How does a sharp J-band come out of a broad monomer spectrum?

I have the absorption spectrum of a dye monomer, a broad band with vibronic shoulders, and I want to get the spectrum of the aggregate from it. The coherent exciton scattering (CES) formula G = g/(1 − Cg) is supposed to do this with a single coupling constant. Where does it come from, when does it give a sharp line, and why do I get no narrowing when I feed it a Lorentzian? My goal is pseudoisocyanine, but a worked example with a model dye will do.

Answer

The sharp line is a pole of G at an energy where the monomer does not absorb. The seven problems below derive it from the following premises and the CES approximation of Problem 2.

Take N identical molecules on a chain with periodic boundary conditions, and let |n⟩ be the state in which molecule n is electronically excited. The Hamiltonian is H = H₀ + V. The part H₀ is diagonal in n and contains each molecule's own vibrations and its static site energy; the site energies are independent and identically distributed. The coupling Vₙₘ = J(n − m) is real and symmetric, has J(0) = 0 for n = m, and does not act on the vibrations.

The transition dipoles are parallel and independent of the nuclear coordinates, and the aggregate is small compared with the wavelength. The average ⟨…⟩ is the expectation value in the vibrational ground state of the unexcited aggregate (zero temperature), followed by the average over site energies. A line shape is the absorption cross section divided by the photon energy E and normalised to unit area: f(E) for the monomer, A(E) for the aggregate. Green functions are defined for Im z > 0, and real energies mean z = E + i0.

Problem 1. Obtain the averaged monomer Green function from f.

Solution. The operator R₀ = (z − H₀)⁻¹ is diagonal in n, and the unexcited molecules stay in their vibrational ground states. Inserting the eigenstates of the excited molecule turns each diagonal element into a sum of Franck–Condon factors, each divided by z minus its transition energy. By the golden rule the same factors and energies make up f. Hence ⟨R₀⟩ is the unit matrix times

g(z) = ∫ f(x) dx/(z − x).   (1)

The Sokhotski–Plemelj formula gives, with P for the principal value,

Im g(E) = −π f(E),   Re g(E) = P∫ f(x) dx/(E − x).

The monomer spectrum therefore fixes both parts of g.

Problem 2. Derive the CES line shape.

Solution. The full Green operator R = (z − H)⁻¹ obeys the Dyson equation R = R₀ + R₀VR. The CES approximation replaces R₀ in this equation by its average g. Averaging then gives

⟨R⟩ = g + gV⟨R⟩.

The plane waves |k⟩ = (1/√N) Σₙ exp(ikn)|n⟩ diagonalise V, with eigenvalues Σₘ J(m) exp(−ikm). With parallel dipoles, light excites the state k = 0, whose eigenvalue is

C = Σₘ J(m).

The k = 0 diagonal element G of ⟨R⟩ thus satisfies G = g + gCG, so

G = g/(1 − Cg),   or   1/G = 1/g − C.   (2)

The aggregate line shape is A = −Im G/π. Since Im G = Im g/|1 − Cg|²,

A(E) = f(E)/[(1 − C Re g)² + (πCf)²]   (3)

wherever the denominator is nonzero.

Problem 3. Let f vanish outside a finite interval. What does the coupling do to the area, the centroid and the variance?

Solution. For Im z > 0, equation (1) gives Im g < 0. By (2), G is then analytic there, has Im G < 0 and behaves as 1/z at large z. The Herglotz representation theorem says that G has the form (1) with A in place of f, so the moments of A can be read from the expansion of G at large z.

Put the energy zero at the monomer centroid, and call the variance of f σ² and its third central moment μ₃. Then

g = 1/z + σ²/z³ + μ₃/z⁴ + …,

1/g = z − σ²/z − μ₃/z² + …

Subtract C, set y = z − C and use 1/z = 1/y − C/y² + …:

1/G = y − σ²/y − (μ₃ − Cσ²)/y² + …

This has the same form as 1/g. Therefore A has

area 1,   centroid shift C,   variance σ²,   third central moment μ₃ − Cσ².   (4)

The variance is unchanged. If part of the spectrum collects into a narrow line near the new centroid, the rest has to carry the remaining variance.

Problem 4. Let f be continuous, positive between E₋ and E₊, and zero outside. For C < 0, when is there a sharp line, and what is its weight?

Solution. Inside the band the denominator of (3) is positive. Outside it g is real, and A vanishes unless

1 − C g(E) = 0.

Above the band g > 0, so there is no root for C < 0. Below the band g < 0 and

g′(E) = −∫ f(x) dx/(E − x)² < 0.

Thus Cg rises monotonically from 0 at E = −∞ to C g(E₋) at the lower edge. A root below the band exists if and only if C g(E₋) > 1, and it is then unique. Call it E_J.

Near the root, 1 − Cg = −C g′(E_J)(z − E_J) to first order, while the numerator of (2) tends to 1/C. So G has a simple pole, and A contains the line Z δ(E − E_J), with

g(E_J) = 1/C,   Z = −1/[C² g′(E_J)].   (5)

This is the J-band pole. Written as Z = g²/(−g′), the weight obeys 0 < Z < 1 by the Cauchy–Schwarz inequality. For C > 0 the same argument puts the line above the band, where it is called an H-band.

Problem 5. Solve the semicircular band, f(E) = 2√(W² − E²)/(πW²) for |E| < W and zero outside. Here W is half the width at the base.

Solution. Substituting x = W cos θ in (1) gives

g = (2/π) ∫ sin²θ dθ/(z − W cos θ),

with θ running from 0 to π. Write W² sin²θ = (z² − W² cos²θ) − (z² − W²) and use ∫ dθ/(z − W cos θ) = π/√(z² − W²). The result is

g(z) = (2/W²)[z − √(z² − W²)],   (6)

where the root behaves as z at large |z| and is therefore negative below the band. Since 1/g = [z + √(z² − W²)]/2, the inverse function is

z = 1/g + W²g/4.   (7)

Comparison with Problem 3 shows that σ² = W²/4.

At the edges g(±W) = ±2/W, so Problem 4 gives a split-off line for |C| > W/2. Its position follows from putting g = 1/C in (7). For its weight use 1/g′ = dz/dg = −1/g² + W²/4 in (5). Hence

E_J = C + W²/(4C),   Z = 1 − W²/(4C²),   for |C| > W/2.   (8)

At threshold the line leaves the band edge with zero weight. As |C|/W grows, E_J/C and Z both tend to 1.

The continuum supplies the rest of the area. Inside the band Re g = 2E/W² and |g|² = 4/W², so

|1 − Cg|² = (4C/W²)(E* − E),   with E* = C + W²/(4C).

By (3) and (1), the continuum area is W² g(E*)/(4C). At z = E*, equation (7) has the two solutions g = 1/C and g = 4C/W², and the branch (6) selects the one with |g| ≤ 2/W. For |C| < W/2 this is 4C/W², so the continuum has area 1 and there is no line at E*. For |C| > W/2 it is 1/C, and the continuum has area W²/(4C²) = 1 − Z.

Problem 6. Drop the vibrations and draw the site energies εₙ from the Lorentzian Γ/[π(ε² + Γ²)], of half-width Γ at half maximum (the Lloyd model). Find G without the CES approximation.

Solution. Let Im z > 0 and allow complex site energies with Im εₙ ≤ 0. For any normalised vector ψ,

Im[ψ†(z − H)ψ] ≥ Im z.

So z − H is invertible, and the norm of R is at most 1/Im z. Each element of R is therefore analytic and bounded in the lower half-plane of each εₙ.

Close the averaging integral over εₙ in that half-plane. The one pole enclosed is that of the Lorentzian at εₙ = −iΓ, so the average replaces εₙ by −iΓ. Doing this for each site in turn gives ⟨R⟩ = (z + iΓ − V)⁻¹, and hence

G = 1/(z − C + iΓ),   A(E) = Γ/[π((E − C)² + Γ²)].   (9)

For V = 0 the same calculation gives g = 1/(z + iΓ). Inserting this in (2) reproduces (9), so the CES form is exact for the Lloyd model, for any N and any couplings J. For a Lorentzian, 1/g = z + iΓ has the same imaginary part Γ at every real energy. Subtracting the real number C in (2) therefore shifts the line by C and leaves its width unchanged.

The same contour integral shows that convolving any f with this Lorentzian turns g(z) into g(z + iΓ). By (2), G(z) then becomes G(z + iΓ), so the CES spectrum is convolved with the same Lorentzian. A pole of weight Z becomes a Lorentzian line of area Z and full width 2Γ at half maximum.

Problem 7. Apply this to a model dye whose monomer spectrum consists of three semicircular vibronic bands, centred at Eₙ = E₀ + nΔ with n = 0, 1, 2. The assumed parameters are E₀ = 2.40 eV, Δ = 150 meV, W = 80 meV and the areas p₀ = 0.6, p₁ = 0.3, p₂ = 0.1. As a made-up reading, let the aggregate's J line lie at E_J = 2.27 eV. Find C, the weight of the line and the rest of the spectrum. Then find the line's width when the monomer spectrum is also convolved with a Lorentzian of assumed half-width Γ = 5 meV.

Solution. Because W > Δ/2, the three bands overlap into one, with lower edge E₋ = E₀ − W, and Problem 4 applies. Equation (1) is linear in f, so g is the sum of three terms (6), centred at Eₙ and weighted by pₙ. Below the edge, put dₙ = Eₙ − E and rₙ = √(dₙ² − W²). Then

g(E) = −Σₙ 2pₙ/(dₙ + rₙ),

g′(E) = −Σₙ 2pₙ/[rₙ(dₙ + rₙ)].

At the edge g = −16.6 eV⁻¹, so a line splits off for negative C of magnitude above 60.2 meV.

At E_J the sums give g = −6.49 eV⁻¹ and g′ = −55.0 eV⁻². From (5),

C = −154 meV,   Z = 0.766.

The line carries more of the total area than the whole lowest monomer band, whose share is p₀.

The continuum follows from (3). At the centres of the three bands:

E = 2.40 eV:   f = 4.77 eV⁻¹,   Re g = −2.51 eV⁻¹,   A = 0.835 eV⁻¹

E = 2.55 eV:   f = 2.39 eV⁻¹,   Re g = 3.61 eV⁻¹,   A = 0.635 eV⁻¹

E = 2.70 eV:   f = 0.796 eV⁻¹,   Re g = 4.20 eV⁻¹,   A = 0.278 eV⁻¹

At all three energies the aggregate absorbs less per molecule than the monomer.

As the photon energy E runs through the monomer band, the aggregate continuum (3), plotted for C = −154 meV and without Lorentzian broadening, stays below f throughout and keeps an area of only 0.234. The missing area, Z = 0.766, sits in the J line, a delta function whose position is marked by the vertical line at E_J = 2.27 eV. It lies 50 meV below the band edge, where the monomer does not absorb.

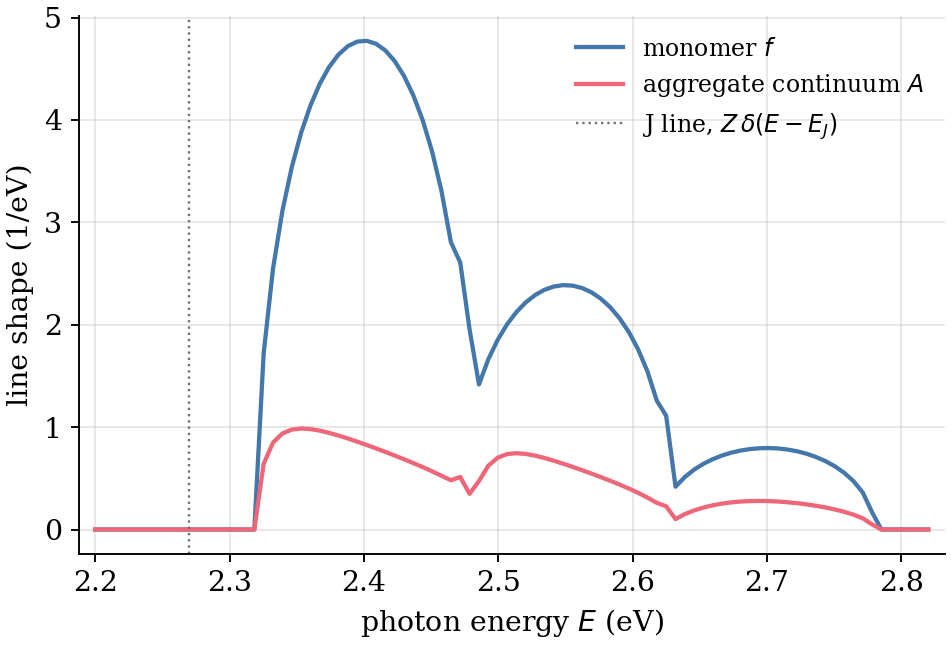

The monomer centroid and variance are

Ē = E₀ + (p₁ + 2p₂)Δ,

σ² = W²/4 + Δ²[p₁ + 4p₂ − (p₁ + 2p₂)²],

which give Ē = 2.475 eV and σ = 108 meV. The J line lies 205 meV below Ē, which is more than |C|. By (4) it is the centroid of the whole spectrum that moves by C, so the continuum, of area 1 − Z, has its centroid at

(Ē + C − Z E_J)/(1 − Z) = 2.488 eV.

The line contributes Z(E_J − Ē − C)² to the variance. The continuum therefore holds 23 % of the area but 83 % of the variance, which is how a sharp line coexists with an unchanged σ.

With the Lorentzian broadening, Problem 6 gives the J line a full width at half maximum of 2Γ = 10 meV. The lowest monomer semicircle, before broadening, has a full width at half maximum of √3 W = 139 meV. In the CES approximation the semicircular width does not enter the width of the line, while the Lorentzian width passes into it unchanged.

These numbers belong to the model dye. For a recorded monomer line shape that meets the premises of Problem 4, and a J line below its edge, equations (1) and (5) give the CES coupling and weight directly:

C = 1/∫ f(x) dx/(E_J − x),

Z = 1/[C² ∫ f(x) dx/(E_J − x)²].

Equation (3) then gives the rest of the aggregate spectrum with no further parameter.